# Checkerboard break-up and its dispersion on a chain: solution key

**Problem.** Split the hopping matrix of a ring into its even and odd bonds. (a) Find the bond factors of the split imaginary-time propagator and the cost of applying it to a vector. (b) Derive the dispersion of the split propagator by two independent methods. (c) Expand it in the time step and evaluate it for a square lattice with $\Delta\tau\,t$ = 0.125. (d) State what each method assumes.

## (a) Conventions and bond factors

The ring has an even number $N\ge4$ of sites $j=0,\dots,N-1$, unit spacing and periodic boundary conditions. For one spin species at zero chemical potential,

$$H=-t\sum_j\left(c_j^\dagger c_{j+1}+c_{j+1}^\dagger c_j\right)=\sum_{ij}c_i^\dagger K_{ij}c_j,\qquad t>0 .$$

Since $H$ is bilinear, $e^{-\Delta\tau H}$ acts on a Slater determinant by multiplying each orbital by the $N\times N$ matrix $e^{-\Delta\tau K}$. Write

$$K=-t\,T,\qquad T=X+Y,$$

where $X$ exchanges the amplitudes on the even bonds $(2m,2m+1)$ and $Y$ those on the odd bonds $(2m+1,2m+2)$. Plane waves $e^{ikj}$ with $k=2\pi n/N$ are eigenvectors of $T$ with eigenvalue $2\cos k$, so the unsplit band is $\varepsilon_k=-2t\cos k$.

Abbreviate $a=\Delta\tau\,t>0$, $C=\cosh a$ and $S=\sinh a$. The checkerboard break-up replaces $e^{-\Delta\tau K}=e^{a(X+Y)}$ by

$$B=e^{aX}e^{aY}.$$

Its energies $E$ are defined through the eigenvalues $\lambda=e^{-\Delta\tau E}$ of $B$.

Bonds of one family share no site, so each of $X$ and $Y$ is a direct sum of $N/2$ Pauli matrices $\sigma_x$. Because $\sigma_x^2=1$, the even terms of the exponential series sum to $C$ and the odd terms to $S\sigma_x$:

$$e^{a\sigma_x}=\begin{pmatrix}C&S\\S&C\end{pmatrix},\qquad e^{aX}=C+SX,\qquad e^{aY}=C+SY. \tag{1}$$

One bond factor takes 4 multiplications and 2 additions. The ring has $N$ bonds, so the product of $B$ with a vector takes $4N$ multiplications. The cost is $O(N)$, against $N^2$ multiplications for a dense matrix.

## (b) First derivation: Bloch reduction

**Step 1. Reduce to a two-site cell.** Both $X$ and $Y$ commute with translation by two sites. Take

$$\psi_{2m}=u\,e^{2ikm},\qquad \psi_{2m+1}=v\,e^{ik(2m+1)} .$$

The wave numbers $k$ and $k+\pi$ give the same two-dimensional space. The $N/2$ values $k=2\pi n/N$ with $n=0,\dots,N/2-1$ therefore account for all $N$ states.

The matrix $X$ gives an even site the amplitude of its right neighbour and an odd site that of its left neighbour, and $Y$ does the reverse. On the column $(u,v)$ they act as

$$X_k=\begin{pmatrix}0&e^{ik}\\e^{-ik}&0\end{pmatrix},\qquad Y_k=\begin{pmatrix}0&e^{-ik}\\e^{ik}&0\end{pmatrix}.$$

**Step 2. Multiply the factors.** We have $X_k+Y_k=2\cos k\,\sigma_x$ and $X_kY_k=\mathrm{diag}(e^{2ik},e^{-2ik})$. Equation (1) then gives

$$B_k=\begin{pmatrix}C^2+S^2e^{2ik}&2CS\cos k\\2CS\cos k&C^2+S^2e^{-2ik}\end{pmatrix}. \tag{2}$$

**Step 3. Find the eigenvalues.** Each of the two factors has determinant $C^2-S^2=1$, so $\det B_k=1$ and the eigenvalues are $\lambda$ and $1/\lambda$. Their sum is the trace:

$$\lambda+\frac1\lambda=2C^2+2S^2\cos2k=2+4S^2\cos^2k .$$

The right side is at least 2, so both roots are real and positive, and $E$ is real. With $\lambda+1/\lambda-2=4\sinh^2(\Delta\tau E/2)$,

$$\sinh\frac{\Delta\tau E}{2}=\pm S\cos k .$$

**Step 4. Label the roots.** The block contains the unsplit plane waves $k$ (for $u=v$) and $k+\pi$ (for $u=-v$), with energies $-2t\cos k$ and $+2t\cos k$. As $\Delta\tau\to0$ the root with the minus sign tends to $-2t\cos k$, so it receives the label $k$. The other root receives the label $k+\pi$. Since $\cos(k+\pi)=-\cos k$, one formula covers all $N$ wave numbers:

$$\boxed{\;\sinh\frac{\Delta\tau E_k}{2}=-\sinh(\Delta\tau\,t)\,\cos k\;} \tag{3}$$

Here $k$ labels a level. The matrix (2) contains the term $iS^2\sin2k\,\sigma_z$, which couples $(1,1)$ to $(1,-1)$. For $\sin 2k\neq0$ the eigenvectors of $B$ are thus mixtures of the plane waves $k$ and $k+\pi$.

## (b) Second derivation: algebra of two involutions

This route works with the full $N\times N$ matrices. It uses that $X$ and $Y$ are Hermitian and that $X^2=Y^2=1$.

**Step 1. Pass to a Hermitian matrix.** Define

$$B_s=e^{-aX/2}\,B\,e^{aX/2}=e^{aX/2}\,e^{aY}\,e^{aX/2}.$$

This matrix is similar to $B$ and has the same spectrum. It is congruent to the positive definite matrix $e^{aY}$, so it is Hermitian and positive definite. Hence

$$W=B_s^{1/2}-B_s^{-1/2}$$

is well defined and Hermitian, with eigenvalues $-2\sinh(\Delta\tau E/2)$.

**Step 2. Add the propagator to its inverse.** By (1),

$$B=C^2+CS\,T+S^2XY,\qquad B^{-1}=C^2-CS\,T+S^2YX .$$

The terms linear in $T$ cancel in the sum. With $T^2=2+XY+YX$ and $C^2-S^2=1$,

$$B+B^{-1}=2+S^2T^2 . \tag{4}$$

**Step 3. Transfer the identity to $W$.** The matrix $T^2$ commutes with $X$, because

$$XT^2=2X+Y+XYX=T^2X,$$

and by the same argument it commutes with $Y$. The similarity transformation of Step 1 therefore leaves the right side of (4) unchanged. Since $W^2=B_s+B_s^{-1}-2$,

$$W^2=S^2T^2 . \tag{5}$$

Let $V_\mu$ be the eigenspace of $T^2$ with eigenvalue $\mu^2$, where $\mu\ge0$. It is invariant under $X$ and $Y$, and thus under $T$, $B_s$ and $W$. On $V_\mu$ the eigenvalues of $T$ are $\pm\mu$, and by (5) those of $W$ are $\pm S\mu$. For $\mu=0$ both matrices vanish on $V_\mu$.

**Step 4. Match the signs.** Equation (1) gives $e^{aY}-e^{-aX}=S(X+Y)$. Multiplication by $e^{aX/2}$ on both sides yields

$$B_s-1=S\,e^{aX/2}\,T\,e^{aX/2}. \tag{6}$$

Because $S>0$, the matrices $B_s-1$ and $T$ are congruent on each $V_\mu$. By Sylvester's law of inertia they have equal numbers of positive eigenvalues there, and equal numbers of negative ones. An eigenvalue $\lambda^{1/2}-\lambda^{-1/2}$ of $W$ has the sign of $\lambda-1$. Therefore $W$ and $ST$ have the same spectrum, multiplicities included.

**Step 5. Insert the unsplit levels.** A level $\varepsilon$ of $K$ belongs to the eigenvalue $-\varepsilon/t$ of $T$. It is thus paired with a level $E$ of $B$ for which

$$\sinh\frac{\Delta\tau E}{2}=\frac{\varepsilon}{2t}\,\sinh(\Delta\tau\,t). \tag{7}$$

Setting $\varepsilon=-2t\cos k$ gives (3) again.

## (c) Expansion and square lattice

**Small time step.** Solving (3) gives

$$E_k=-\frac{2t}{a}\,\operatorname{arsinh}(S\cos k).$$

Put $w=\cos k$, and insert $S=a+a^3/6+a^5/120+\dots$ into $\operatorname{arsinh}x=x-x^3/6+3x^5/40-\dots$:

$$\operatorname{arsinh}(Sw)=aw+\frac{a^3}{6}\,w(1-w^2)+\frac{a^5}{120}\,w(1-10w^2+9w^4)+O(a^7).$$

The last polynomial factors as $(1-w^2)(1-9w^2)$, so

$$E_k=-2t\cos k\left[1+\frac{(\Delta\tau\,t)^2}{6}\sin^2k+\frac{(\Delta\tau\,t)^4}{120}\sin^2k\,(1-9\cos^2k)+O(a^6)\right]. \tag{8}$$

The leading shift of a level is $E_k-\varepsilon_k\simeq-\tfrac13ta^2\cos k\sin^2k$, which is of second order in the time step.

**Largest shift.** For $0\le w\le1$ the shift is $E_k-\varepsilon_k=-g(w)$, with

$$g(w)=\frac{2t}{a}\left[\operatorname{arsinh}(Sw)-aw\right].$$

This function is concave and vanishes at $w=0$ and $w=1$, so it is non-negative. The shift is odd in $w$. Hence $|E_k|\ge|\varepsilon_k|$, and the band centre and both band edges are unshifted for every $a$. The condition $g'(w)=0$ reads $S=a\sqrt{1+S^2w^2}$, which places the maximum at

$$w_*^2=\frac1{a^2}-\frac1{S^2}.$$

As $a\to0$, $w_*^2\to1/3$ and $g(w_*)\simeq2ta^2/(9\sqrt3)$. At the band centre the slope $dE_k/dk$ is $2tS/a$, in place of the unsplit value $2t$.

The exact shift from (3), divided by $ta^2$, is compared in the figure with its leading term $-\tfrac13\cos k\sin^2k$ for $a$ = 0.125, 1 and 2. At $a$ = 0.125 the two are practically indistinguishable, while at the larger time steps the extrema of the scaled shift shrink and move towards the band centre $k=\pi/2$. Every curve vanishes there and at the band edges $k=0$ and $k=\pi$.

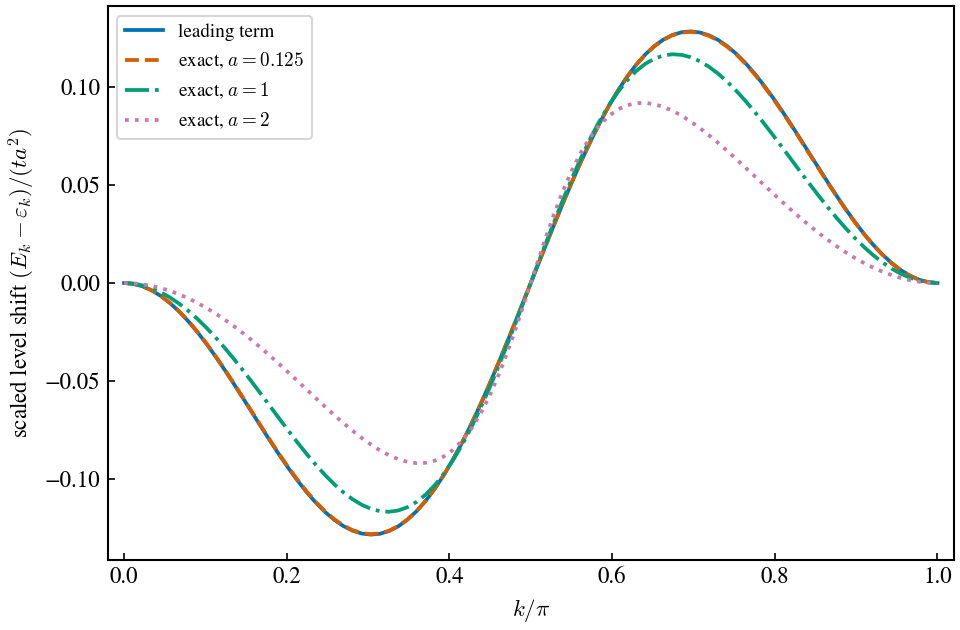

**Square lattice.** On an $N\times N$ periodic lattice with hopping $t$ in both directions, the hopping matrix is $K\otimes1+1\otimes K$. The propagator of each complete $x$-bond family, $e^{aX}\otimes1$ or $e^{aY}\otimes1$, commutes with that of each complete $y$-bond family, $1\otimes e^{aX}$ or $1\otimes e^{aY}$, because they act on different factors of the tensor product. Separating the directions therefore adds no error:

$$B_{\rm 2D}=(B\otimes1)(1\otimes B)=B\otimes B,\qquad E(k_x,k_y)=E_{k_x}+E_{k_y}.$$

The band edges stay at $\pm4t$. Since $E_k$ is an odd, strictly monotonic function of $\cos k$, the contour $E(k_x,k_y)=0$ is $\cos k_x+\cos k_y=0$. The half-filled Fermi surface is thus that of the unsplit lattice.

**Values.** For $a$ = 0.125 the bond factor has $C$ = 1.007823 and $S$ = 0.125326. For $N$ = 16, the levels of one direction between the band bottom and the band centre are:

| $k$ | $\varepsilon_k/t$ | $E_k/t$ from (3) | $(E_k-\varepsilon_k)/t$ | $-\tfrac13a^2\cos k\sin^2k$ |
|---|---|---|---|---|
| $\pi/8$ | -1.847759 | -1.848460 | -0.000701 | -0.000705 |
| $\pi/4$ | -1.414214 | -1.416050 | -0.001836 | -0.001841 |
| $3\pi/8$ | -0.765367 | -0.767068 | -0.001701 | -0.001701 |

At these three points the leading term reproduces the shift to within 1 %.

With $k$ treated as continuous, the largest shift per direction is 0.002002 $t$, at $|\cos k|$ = 0.5764. The two directions add, so no level of the square lattice moves by more than 0.004003 $t$, which is 0.050 % of the bandwidth $8t$. The slope of $E_k$ at the band centre rises by 0.261 %.

The lattice has $N_s=N^2$ = 256 sites and $2N_s$ bonds. One matrix-vector product takes $8N_s$ = 2048 multiplications, against $N_s^2$ = 65536 for a dense matrix.

## (d) What each route assumes

**Common premises.** The Hamiltonian consists of nearest-neighbour hopping, with no site-dependent potential or auxiliary field. The number $N$ is even, so that each bond family covers every site once. Neither route expands in $\Delta\tau$, so (3) holds for every $a>0$. The series (8) is its expansion about $a=0$.

**Bloch reduction.** This route assumes invariance under translation by two sites and periodic boundary conditions, which produce the $2\times2$ blocks. It attaches the labels $k$ and $k+\pi$ by the limit $\Delta\tau\to0$. Its trace-and-determinant step does not need the two families to have equal hopping. With $a_e=\Delta\tau\,t_e$ on the even bonds and $a_o=\Delta\tau\,t_o$ on the odd bonds, the same step gives

$$\cosh(\Delta\tau E)=\cosh a_e\cosh a_o+\sinh a_e\sinh a_o\cos2k .$$

**Algebra of involutions.** This route assumes Hermitian $X$ and $Y$ with $X^2=Y^2=1$. It also assumes the same $a$ in both factors, which makes $C$ cancel in (6). It fixes signs and multiplicities by Sylvester's law, without a limit in $\Delta\tau$. Translation invariance enters at the last step, where $\varepsilon=-2t\cos k$ is inserted. A bond block with off-diagonal entries $e^{i\phi}$ and $e^{-i\phi}$ is still Hermitian and still squares to 1. Equation (7) therefore holds for arbitrary phases on the bonds, including twisted and antiperiodic boundary conditions, with $\varepsilon$ running over the levels of the corresponding unsplit ring.